Dimer pressure from a fixed phosphorus charge

Student: I seal a GaP wafer and some phosphorus in an ampoule. Doesn't twice the charge give twice the P₂ pressure?

Lecturer: Not in general. Take these premises: a rigid volume V at uniform temperature T, ideal gases P₂ and P₄, the whole charge in the vapour, and no net phosphorus exchange with the GaP. Let N be the moles of phosphorus atoms, and define S = NRT/V.

Student: Then S is the total pressure, so P₂ + P₄ = S.

Lecturer: No, S counts atoms. A dimer holds two and a tetramer four, so

2P₂ + 4P₄ = S.

For P₄ ⇌ 2P₂ write K = P₂²/P₄, with K in pressure units. Eliminating P₄ gives 4P₂² + 2KP₂ − KS = 0. The roots have a negative product, so one is positive:

P₂ = (K/4)[√(1 + 4S/K) − 1], P₄ = P₂²/K.

Student: That still leaves N, V, T and K to vary.

Lecturer: Dimensional analysis shrinks the list. P₂, S and K are all pressures, so P₂/K depends on s = S/K alone. Expand the root for small s:

P₂ = (S/2)(1 − s + …), P₄ = (sS/4)(1 − 2s + …).

For large s, take 2√s out of the root:

P₂ = (√(KS)/2)(1 − 1/(2√s) + …), P₄ = (S/4)(1 − 1/√s + …).

Student: Translate that into knobs I can turn.

Lecturer: Hold the other parameters fixed each time.

• Charge: s = N/N*, with N* = KV/(RT). P₂ grows as N for N ≪ N* and as √N for N ≫ N*.
• Volume: s = V*/V, with V* = NRT/K. P₂ falls as 1/V for V ≫ V* and as 1/√V for V ≪ V*.
• Equilibrium constant: s = S/K. P₂ tends to S/2 for K ≫ S and to √(KS)/2 for K ≪ S.

Put each s into the brackets above and you have the leading corrections.

Student: So the crossover is at S = K?

Lecturer: That is one of three, depending on what you ask.

• s = 1: the two limiting laws for P₂ meet, both giving K/2. The full formula gives K(√5 − 1)/4 there.
• s = 2: half the atoms are in dimers, since P₂ = K/2 and P₄ = K/4.
• s = 6: the two pressures are equal, P₂ = P₄ = K.

Student: I want milligrams.

Lecturer: Take V = 10 cm³, T = 1273 K and an atomic mass of 30.974 amu. For a model vapour, assume K = 5 kPa at this temperature. The three crossovers then lie at charges of 0.146 mg, 0.293 mg and 0.878 mg. Three charges compare as follows:

• 0.01 mg: s = 0.0683, P₂ = 0.161 kPa, P₄ = 0.00516 kPa. The corrected small-s law gives P₂ = 0.159 kPa.
• 1 mg: s = 6.83, P₂ = 5.40 kPa, P₄ = 5.84 kPa.
• 10 mg: s = 68.3, P₂ = 19.5 kPa, P₄ = 75.7 kPa. The corrected large-s law gives P₂ = 19.4 kPa.

These pressures belong to the model, because K is assumed.

The plot below shows P₂, P₄ and the two limiting laws for P₂ against the charge, with V = 10 cm³, T = 1273 K and K = 5 kPa held fixed. P₂ follows S/2 at small charges and bends over towards √(KS)/2 at large ones. The two laws meet at 0.146 mg, but P₄ overtakes P₂ only at 0.878 mg.

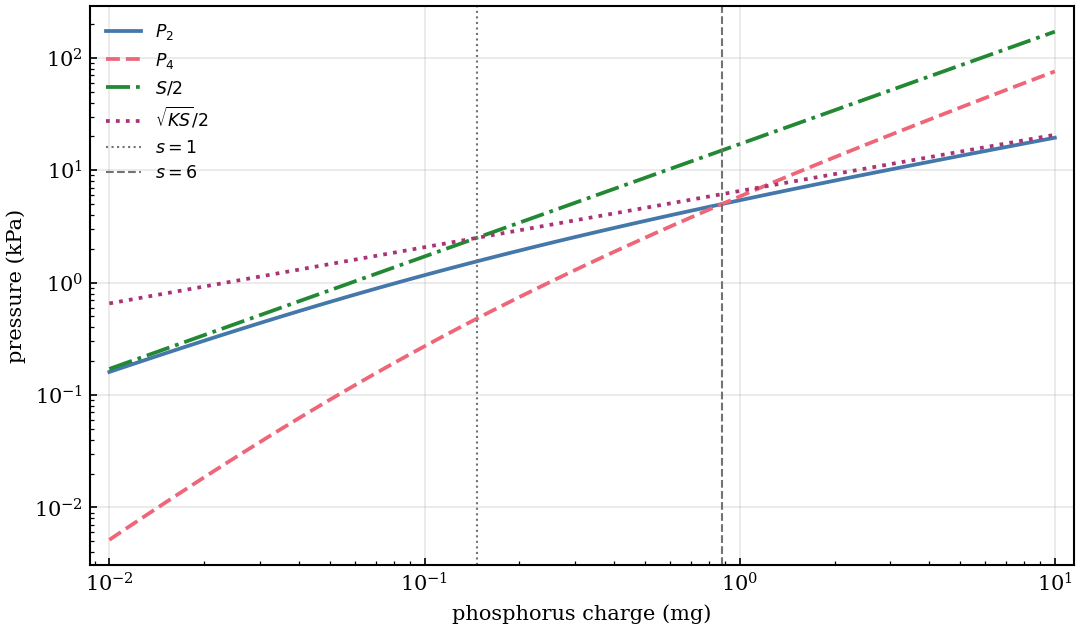

Student: You skipped temperature. At fixed N and V, surely P₂ just rises as T?

Lecturer: That would ignore K. Let ΔH be the dissociation enthalpy per mole of P₄, constant in T, and set η = ΔH/(RT). Van 't Hoff's law gives d ln K/d ln T = η, while d ln S/d ln T = 1. Let f = 2P₂/S be the fraction of atoms in dimers. Differentiating the atom balance gives

d ln P₂/d ln T = [1 + (1 − f)η]/(2 − f), f = 2/[1 + √(1 + 4s)].

At fixed η this becomes 1 + (η − 1)s + … for small s, and (1 + η)/2 − (η − 1)/(4√s) + … for large s. Your linear law is the limit s → 0.

Student: How far off am I with the 1 mg charge?

Lecturer: Assume ΔH = 200 kJ/mol. At 1273 K, η = 18.9 and the local exponent is 8.27, not 1.

Student: Then heating also moves me between regimes.

Lecturer: Yes. Since d ln s/d ln T = 1 − η, s falls on heating as long as RT < ΔH. In that range this charge crosses s = 2 once, at 1367 K. Below that temperature most atoms sit in tetramers; above it, most sit in dimers.

Student: And if I double the charge at that crossover, at fixed temperature?

Lecturer: For a small change, d ln P₂/d ln N = 1/(2 − f), which is 2/3 at f = 1/2. For a full doubling use the root: s goes from 2 to 4, and P₂ rises by the factor (√17 − 1)/2 = 1.56.